# Precipitate growth with an attachment barrier: the Collins–Kimball rate coefficient

A dissolved metal impurity in a semiconductor crystal diffuses to a spherical precipitate and attaches there. Two steps in series set the growth rate: diffusion through the crystal, and passage over an attachment barrier at the interface. This tutorial derives the capture rate at every time after the start of an anneal, first with a Laplace transform and then with an expansion in eigenfunctions. It then applies the result to a model wafer.

## Model, conventions and result

The premises are these.

- One precipitate of fixed radius $R$ sits in an unbounded, isotropic crystal.
- The impurity has concentration $c(r,t)$, in atoms per volume, and a constant diffusion coefficient $D$. Impurity atoms do not interact with each other.
- At $t=0$ the concentration is uniform, $c=c_0$ for $r>R$. Far away it stays at $c_0$.
- An attached atom does not return to the crystal.

The radial coordinate points outward, so the inward flux density is $+D\,\partial c/\partial r$. The number of atoms captured per unit time is this flux density times the area $4\pi R^2$. The attachment step is taken to be of first order in the concentration at the interface, with coefficient $k_a$ in volume per time. Equating the two gives the radiation boundary condition

$$4\pi R^2 D\left.\frac{\partial c}{\partial r}\right|_{r=R}=k_a\,c(R,t),\qquad t>0 .$$

The rate coefficient $k(t)$ is the capture rate divided by the far concentration:

$$k(t)=\frac{4\pi R^2D}{c_0}\left.\frac{\partial c}{\partial r}\right|_{r=R}=k_a\,\frac{c(R,t)}{c_0}.$$

Three abbreviations keep the algebra short:

$$k_D=4\pi DR,\qquad \kappa=\frac{k_a}{k_D},\qquad h=\frac{1+\kappa}{R}.$$

With $f=c/c_0$, the boundary condition reads $R\,f'(R)=\kappa f(R)$, where the prime is a derivative with respect to $r$. The result to be derived is

$$k(t)=\frac{k_ak_D}{k_a+k_D}\left[1+\frac{k_a}{k_D}\,e^{x^2}\operatorname{erfc}(x)\right],\qquad x=\left(1+\frac{k_a}{k_D}\right)\frac{\sqrt{Dt}}{R}.$$

Here $\operatorname{erfc}(x)=(2/\sqrt\pi)\int_x^\infty e^{-z^2}dz$. The value $k(0)$ means the limit $t\to0$ from above.

## Derivation 1: Laplace transform

**Step 1: reduce the sphere to a half-line.** The relative concentration obeys

$$\frac{\partial f}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial f}{\partial r}\right).$$

Describe the depletion by $v=r(1-f)$, so that $f=1-v/r$. Since the radial Laplacian of $v/r$ is $v''/r$,

$$\frac{\partial v}{\partial t}=D\frac{\partial^2v}{\partial r^2},\qquad v(r,0)=0 .$$

**Step 2: rewrite the boundary condition.** From $f'=-v'/r+v/r^2$, the condition $Rf'(R)=\kappa f(R)$ becomes

$$-v'(R)+\frac{v(R)}{R}=\kappa-\kappa\frac{v(R)}{R},$$

which rearranges to $v'(R)=h\,v(R)-\kappa$.

**Step 3: transform.** Let $V(r,s)=\int_0^\infty e^{-st}v(r,t)\,dt$. Because $v$ starts from zero, $sV=DV''$. With $p=\sqrt{s/D}$, the solutions are $e^{\pm p(r-R)}$. The growing one would make the concentration unbounded, so

$$V=A\,e^{-p(r-R)}.$$

The transformed boundary condition is $-pA=hA-\kappa/s$, and therefore

$$A=\frac{\kappa}{s\,(p+h)} .$$

**Step 4: prepare the inversion.** Set $a=h\sqrt D$. Then $p+h=(\sqrt s+a)/\sqrt D$, and a partial-fraction step gives

$$A=\frac{\kappa}{h}\,\frac{a}{s(\sqrt s+a)}=\frac{\kappa}{h}\left[\frac1s-\frac{1}{\sqrt s(\sqrt s+a)}\right].$$

The first term in the bracket is the transform of 1. For the second, multiply numerator and denominator by $\sqrt s-a$, with $s>a^2$:

$$\frac{1}{\sqrt s(\sqrt s+a)}=\frac{1}{s-a^2}-\frac{a}{\sqrt s\,(s-a^2)} .$$

The function $1/(s-a^2)$ is the transform of $e^{a^2t}$, and $1/\sqrt s$ is the transform of $1/\sqrt{\pi t}$. By the convolution theorem, the last term belongs to

$$a\int_0^t\frac{e^{a^2(t-\tau)}}{\sqrt{\pi\tau}}\,d\tau=e^{a^2t}\,\frac{2}{\sqrt\pi}\int_0^{a\sqrt t}e^{-z^2}dz=e^{a^2t}\operatorname{erf}(a\sqrt t),$$

where $z=a\sqrt\tau$. The difference of the two terms is $e^{a^2t}\operatorname{erfc}(a\sqrt t)$. Since $a\sqrt t=h\sqrt{Dt}=x$,

$$v(R,t)=\frac{\kappa}{h}\left[1-e^{x^2}\operatorname{erfc}(x)\right].$$

**Step 5: form the rate coefficient.** Use $k=k_a f(R,t)=k_a[1-v(R,t)/R]$ and $\kappa/(hR)=\kappa/(1+\kappa)$:

$$k(t)=k_a\left\{1-\frac{\kappa}{1+\kappa}\left[1-e^{x^2}\operatorname{erfc}(x)\right]\right\}=\frac{k_a}{1+\kappa}\left[1+\kappa\,e^{x^2}\operatorname{erfc}(x)\right].$$

Because $k_a/(1+\kappa)=k_ak_D/(k_a+k_D)$, this is the stated result.

## Derivation 2: stationary state and eigenfunctions

This route stays in the time domain. It finds the stationary profile first and then follows the decay of the difference from it.

**Step 1: find the stationary profile.** A time-independent radial solution that tends to 1 far away has the form $f_s=1+B/r$. The boundary condition $Rf_s'(R)=\kappa f_s(R)$ gives $-B/R=\kappa(1+B/R)$, so

$$f_s(r)=1-\frac{\kappa}{1+\kappa}\frac Rr,\qquad f_s(R)=\frac{1}{1+\kappa}.$$

The stationary rate coefficient $k_s=k_af_s(R)$ therefore satisfies

$$\frac1{k_s}=\frac1{k_a}+\frac1{k_D}.$$

The attachment step and the diffusion step add like resistances in series.

**Step 2: write the problem for the difference.** Let $y=r-R$ and $w(y,t)=r\,(f-f_s)$. The diffusion equation becomes $\partial_tw=D\,\partial_y^2w$. The boundary condition is linear and $f_s$ satisfies it, so $f-f_s=w/r$ satisfies it too:

$$R\left(\frac{w'(0)}{R}-\frac{w(0)}{R^2}\right)=\kappa\frac{w(0)}{R}\quad\Longrightarrow\quad w'(0)=h\,w(0).$$

The initial difference is the constant

$$w(y,0)=r\left(1-f_s\right)=\frac{\kappa R}{1+\kappa}\equiv w_0 .$$

**Step 3: find the eigenfunctions.** The operator $-d^2/dy^2$ on the half-line with $w'(0)=hw(0)$ has the eigenfunctions

$$\varphi_q(y)=\frac{q\cos qy+h\sin qy}{\sqrt{q^2+h^2}},\qquad q>0,$$

with eigenvalues $q^2$. A decaying bound state $e^{-by}$ with $b>0$ would need $-b=h$, which is impossible for $h>0$. The spectral theorem for this self-adjoint operator then gives the completeness relation

$$\frac2\pi\int_0^\infty\varphi_q(y)\varphi_q(y')\,dq=\delta(y-y').$$

**Step 4: expand the initial state.** A constant is not square-integrable, so start from $w_0e^{-\epsilon y}$ with $\epsilon>0$. Its overlap with the unnormalized eigenfunction is

$$\int_0^\infty e^{-\epsilon y}(q\cos qy+h\sin qy)\,dy=\frac{q(\epsilon+h)}{q^2+\epsilon^2}.$$

Each component decays as $e^{-Dq^2t}$. At the interface,

$$w_\epsilon(0,t)=\frac{2w_0}{\pi}\int_0^\infty\frac{q^2(\epsilon+h)}{(q^2+h^2)(q^2+\epsilon^2)}\,e^{-Dq^2t}\,dq .$$

Now let $\epsilon\to0$. By the maximum principle, the kernel that carries the initial state to time $t$ is non-negative and has an integral of at most 1. Monotone convergence then takes $w_\epsilon$ to the solution for the constant initial state. On the right-hand side $q^2/(q^2+\epsilon^2)\le1$, so dominated convergence permits the limit under the integral:

$$w(0,t)=w_0\,\frac{2h}{\pi}\int_0^\infty\frac{e^{-Dq^2t}}{q^2+h^2}\,dq .$$

**Step 5: evaluate the integral.** Put $q=hs$, where $s$ is now a dimensionless integration variable, and $x=h\sqrt{Dt}$. Then $w(0,t)=w_0E(x)$ with

$$E(x)=\frac2\pi\int_0^\infty\frac{e^{-x^2s^2}}{1+s^2}\,ds .$$

Define $G(x)=e^{-x^2}E(x)$. For $x>0$, differentiation cancels the denominator:

$$G'(x)=-\frac{4x}{\pi}\,e^{-x^2}\int_0^\infty e^{-x^2s^2}ds=-\frac{2}{\sqrt\pi}\,e^{-x^2}.$$

Since $G(0)=1$, it follows that $G(x)=\operatorname{erfc}(x)$ and $E(x)=e^{x^2}\operatorname{erfc}(x)$.

**Step 6: form the rate coefficient.** With $w_0/R=\kappa/(1+\kappa)$,

$$k(t)=k_a\left[f_s(R)+\frac{w(0,t)}{R}\right]=\frac{k_a}{1+\kappa}\left[1+\kappa\,e^{x^2}\operatorname{erfc}(x)\right].$$

This agrees with Derivation 1.

## What each route assumes

Both routes share the physical premises listed at the start: a fixed isolated sphere, constant $D$, a uniform initial concentration, and irreversible first-order attachment. Both also use the substitution that turns the radial equation into a one-dimensional one. Their mathematical premises differ.

**The Laplace route** assumes that the concentration remains bounded, so that its transform exists and the growing exponential can be discarded. It uses the convolution theorem and the uniqueness of the inverse transform. The uniform start makes the transformed equation homogeneous; another initial profile would add a source term. No stationary state has to be known beforehand.

**The eigenfunction route** assumes that a stationary profile with the required far value exists, and Step 1 constructs it. It uses completeness of the eigenfunctions and the sign $h>0$, which excludes a bound state. It also needs the limiting argument for a constant initial state. No transform in time has to be inverted.

## A check by direct substitution

The full concentration profile gives a further check. With $y=r-R$, define

$$P=\operatorname{erfc}\left(\frac{y}{2\sqrt{Dt}}\right),\qquad Q=e^{hy+h^2Dt}\operatorname{erfc}\left(\frac{y}{2\sqrt{Dt}}+h\sqrt{Dt}\right),$$

and take

$$\frac{c(r,t)}{c_0}=1-\frac{v}{r},\qquad v=\frac{\kappa}{h}(P-Q).$$

Both $P$ and $Q$ solve the one-dimensional diffusion equation, and both vanish for $y>0$ as $t\to0$. The Gaussian parts of their first derivatives are equal, so $\partial_y(P-Q)=-hQ$. At the interface $P=1$ and $Q=e^{x^2}\operatorname{erfc}(x)$. Hence $v'(R)=-\kappa Q$, while $hv(R)-\kappa=\kappa(1-Q)-\kappa=-\kappa Q$. The boundary condition holds, and the gradient at $r=R$ reproduces $k(t)$.

## How the rate coefficient changes with time

The integral for $E(x)$ shows that $E$ falls steadily from 1 at $x=0$ towards 0 at large $x$. The rate coefficient therefore falls steadily from $k_a$ to $k_s$.

**Start.** At $x=0$ the bracket equals $1+\kappa$, so $k(0)=k_a$. The interface still sees the full concentration $c_0$, and attachment alone sets the rate. Expanding $E(x)=1-2x/\sqrt\pi+\dots$ gives

$$k(t)=k_a\left[1-\frac{2\kappa}{\sqrt\pi}\frac{\sqrt{Dt}}{R}+\dots\right].$$

**Late times.** Substituting $z=xs$ in the integral gives $xE(x)\to1/\sqrt\pi$ as $x\to\infty$. To leading order,

$$k(t)\simeq k_s\left[1+\frac{k_s}{k_D}\frac{R}{\sqrt{\pi Dt}}\right].$$

**Fast attachment.** At fixed $t>0$, letting $k_a\to\infty$ gives $k(t)=k_D[1+R/\sqrt{\pi Dt}]$. This is the Smoluchowski result for a perfectly absorbing sphere, which diverges at $t\to0$. A finite $k_a$ removes the divergence.

## From an attachment barrier to $k_a$

A hopping model connects $k_a$ with an energy barrier. Let the impurity jump a distance $\lambda$ on a simple cubic lattice with total jump rate $\Gamma$. One sixth of the jumps go in each direction, and $D=\Gamma\lambda^2/6$.

Let the last jump, into the precipitate, have a barrier higher by $\Delta E$ than a jump in the crystal, with the same prefactor. Transition-state theory then gives it the rate $(\Gamma/6)e^{-\Delta E/k_BT}$. The layer next to the interface holds $c\lambda$ atoms per area. Treat the interface as locally flat, with one jump direction pointing into it. The inward flux density is

$$c\lambda\,\frac{\Gamma}{6}\,e^{-\Delta E/k_BT}=\frac D\lambda\,e^{-\Delta E/k_BT}\,c .$$

Multiplication by the area gives

$$k_a=4\pi R^2\,\frac D\lambda\,e^{-\Delta E/k_BT},\qquad \kappa=\frac{R}{R^*},\qquad R^*=\lambda\,e^{\Delta E/k_BT}.$$

The diffusion coefficient cancels from $\kappa$. For $R<R^*$ attachment is the larger resistance; for $R>R^*$ diffusion is.

## Worked example: an annealed model wafer

A model wafer is annealed at 900 K. It contains a precipitate of radius 20 nm and a dissolved impurity at 10¹⁷ cm⁻³. The following parameters are assumed: $D$ = 10⁻⁸ cm²/s, $\lambda$ = 0.25 nm and $\Delta E$ = 0.3 eV. The numbers below belong to this model.

1. The crossover radius is $R^*$ = 12.0 nm, so $\kappa$ = 1.67. Diffusion is the larger resistance.
2. The two coefficients are $k_a$ = 4.20 × 10⁻¹³ cm³/s and $k_D$ = 2.51 × 10⁻¹³ cm³/s.
3. Adding their reciprocals gives $k_s$ = 1.57 × 10⁻¹³ cm³/s.
4. In the stationary state, the concentration at the interface is 37.4 percent of $c_0$.

The full formula gives the transient:

| $t$ (ms) | $x$ | $k(t)$ (cm³/s) | $k(t)/k_s$ |
|---|---|---|---|
| 0 | 0 | 4.20 × 10⁻¹³ | 2.67 |
| 0.001 | 0.134 | 3.85 × 10⁻¹³ | 2.45 |
| 0.01 | 0.422 | 3.30 × 10⁻¹³ | 2.10 |
| 0.1 | 1.34 | 2.49 × 10⁻¹³ | 1.59 |
| 1 | 4.22 | 1.91 × 10⁻¹³ | 1.22 |
| 10 | 13.4 | 1.68 × 10⁻¹³ | 1.07 |

The excess over the stationary rate is $k/k_s-1=\kappa E(x)$. It has fallen to 10 percent when $x$ = 9.38, which corresponds to $t$ = 4.93 ms.

The fall of the rate coefficient from $k_a$ towards $k_s$ is plotted for the model wafer, with the radius held at 20 nm, the temperature at 900 K and the barrier at $\Delta E$ = 0.3 eV. The lower curve is the excess $k(t)-k_s$, which dies away while $k(t)$ approaches the stationary value. The vertical line marks the time at which this excess has fallen to 10 percent of $k_s$.

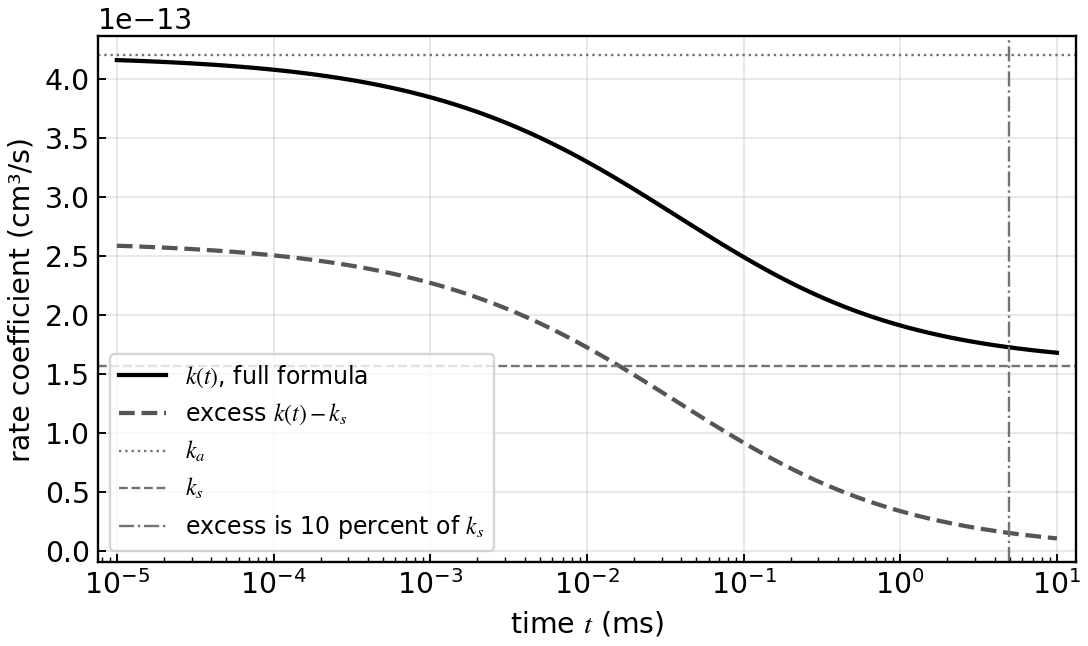

## Growth of the radius

Now let the radius change slowly, and use the stationary coefficient $k_s(R)$ at each radius. This quasi-stationary premise replaces the fixed radius. If each captured atom adds a volume $\Omega$, then $4\pi R^2\,dR/dt=\Omega c_0k_s(R)$. With $k_s=4\pi DR\,\kappa/(1+\kappa)$ and $\kappa=R/R^*$,

$$\frac{dR}{dt}=\frac{\Omega c_0D}{R+R^*}.$$

Integration from $R_0$ at $t=0$ gives

$$\frac{R^2-R_0^2}{2}+R^*(R-R_0)=\Omega c_0D\,t .$$

For $R\ll R^*$ the growth is linear in time. For $R\gg R^*$ the square of the radius grows linearly in time.

In the model wafer, with an assumed $\Omega$ = 0.02 nm³, growth from 20 nm to 40 nm takes 420 s. Setting $R^*=0$, which removes the attachment resistance, would give 300 s. The transient time found above is less than a thousandth of the growth time.

## Problems

**1. Count the captured atoms.** How many atoms does the precipitate capture in the first 10 ms, with its radius held at 20 nm?

*Solution.* The mean number is $N(t)=c_0\int_0^tk(t')\,dt'$. Differentiation confirms that

$$\int_0^tE\,dt'=\frac{1}{h^2D}\left[E(x)-1+\frac{2x}{\sqrt\pi}\right],$$

so

$$N(t)=c_0k_s\left\{t+\frac{\kappa}{h^2D}\left[E(x)-1+\frac{2x}{\sqrt\pi}\right]\right\}.$$

This gives $N$ = 178. The stationary coefficient alone would give $c_0k_st$ = 157. The difference is the contribution of the transient.

**2. Allow detachment.** Let atoms also leave the precipitate, so that the net capture rate is $k_a[c(R,t)-c_e]$ with a constant $c_e<c_0$. How does the result change?

*Solution.* The excess concentration $u=c-c_e$ obeys the same diffusion equation. Its boundary condition is $4\pi R^2D\,\partial u/\partial r=k_au$ at $r=R$, and its initial and far value is $c_0-c_e$. This is the original problem with $c_0$ replaced by $c_0-c_e$. The net capture rate is therefore $k(t)(c_0-c_e)$, with $k(t)$ unchanged. At fixed $R^*$, the quasi-stationary growth law becomes

$$\frac{dR}{dt}=\frac{\Omega(c_0-c_e)D}{R+R^*},$$

provided $c_e$ does not depend on the radius.